# Choosing an L = 3 level that stays put when the spin-orbit constant changes

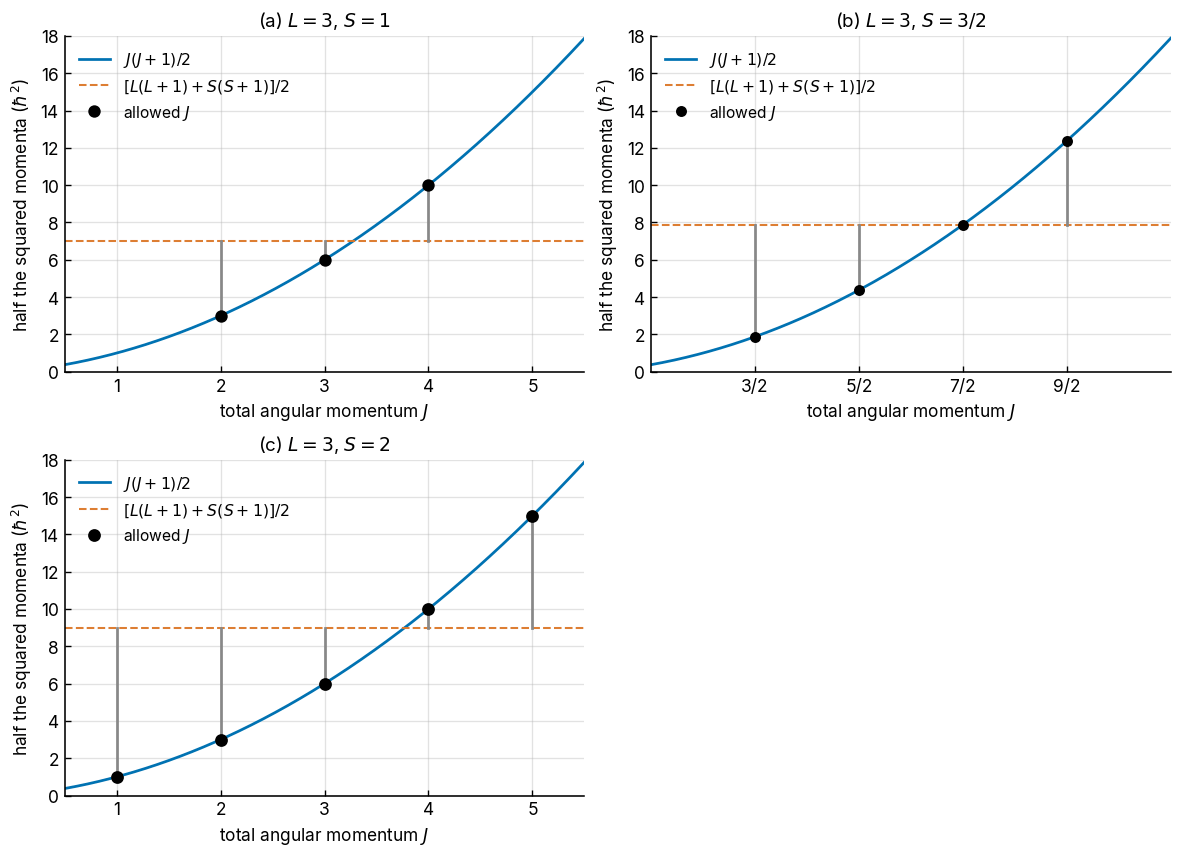

You want a level whose energy does not depend on the spin-orbit constant $A$, and you chose $J=1$ in panel (c) because its black point lies closest to zero on the vertical axis. The zero that matters here is the dashed line. Measured from there, your choice has the longest grey line in the whole figure, so it is the most sensitive level drawn.

**What to read**

For an isolated term with orbital momentum $L$, spin $S$ and energy $A\,\mathbf L\cdot\mathbf S/\hbar^2$, squaring $\mathbf J=\mathbf L+\mathbf S$ gives

$$\frac{E_J}{A}=\frac{J(J+1)}{2}-\frac{L(L+1)+S(S+1)}{2}.$$

This is the height of the black point minus the height of the dashed line. It is also the sensitivity $dE_J/dA$. For your level it is $1-9=-8$: an uncertainty $\delta A$ moves the level by eight times as much.

Your reading does work for splittings. Within one panel the dashed line cancels, so the difference in height between two black points is their separation in units of $A$.

**The level to use**

Go to panel (b), $S=3/2$, and find the allowed $J$ that has no grey line. The state exists; its line has zero length. To check your reading, put that $J$ into $J(J+1)$. You should get $L(L+1)+S(S+1)=12+3.75=15.75$.

In panels (a) and (c) the curve also crosses the dashed line, but between two allowed values of $J$, so no level sits there.

In this model the cancellation is exact for any $A$. The dashed line also marks the centre of gravity of the term, with each level weighted by $2J+1$. Your reference level therefore sits where the unsplit term would be. If you need a second level to monitor $A$, take the one with the longest grey line in panel (b): its distance from the reference is $6|A|$.

**Check your magnetic field before you settle on it**

Zero $\mathbf L\cdot\mathbf S$ does not mean zero magnetic moment. With a spin $g$-factor of 2, the Landé formula for this level reduces to

$$g_J=1+\frac{S(S+1)}{J(J+1)}=1+\frac{3.75}{15.75}\approx1.24.$$

Since $J$ is half-integer, there is no $M_J=0$ sublevel, and every sublevel has a linear Zeeman shift (leaving nuclear spin aside). Integer $J$ does offer $M_J=0$, at a price you can read from the other two panels. The shortest grey lines there, at $J=3$ in (a) and $J=4$ in (c), are equally long and lie on opposite sides of the dashed line.

| Your main requirement | Choice | Remaining shift |
|---|---|---|
| Independent of $A$ | Panel (b), the point on the dashed line | Linear Zeeman shift |
| No linear Zeeman shift, weak dependence on $A$ | Panel (a), $J=3$, or panel (c), $J=4$, with $M_J=0$ | $-\delta A$ or $+\delta A$ |

In the second row the two candidates tie in magnitude, so let the sign decide, for instance if you want to offset another drift that also follows $A$. Remember that $A$ belongs to a particular term: equal line lengths mean equal shifts only for equal $\delta A$.

**Where this applies**

The figure is angular-momentum algebra for a single term, with no particular atom behind it. A free $d^3$ ion has a suitable ground term, $^4F$. There, spin-orbit coupling also mixes in other terms with the same $J$, such as $^2G$. This brings back a shift that is, to leading order, quadratic in the coupling strength and inversely proportional to the distance between the terms. For the first row of the table, then, prefer an ion with weak spin-orbit coupling and a well-separated $^4F$ term. In a crystal field strong enough to mix the $J$ levels, this selection rule no longer holds.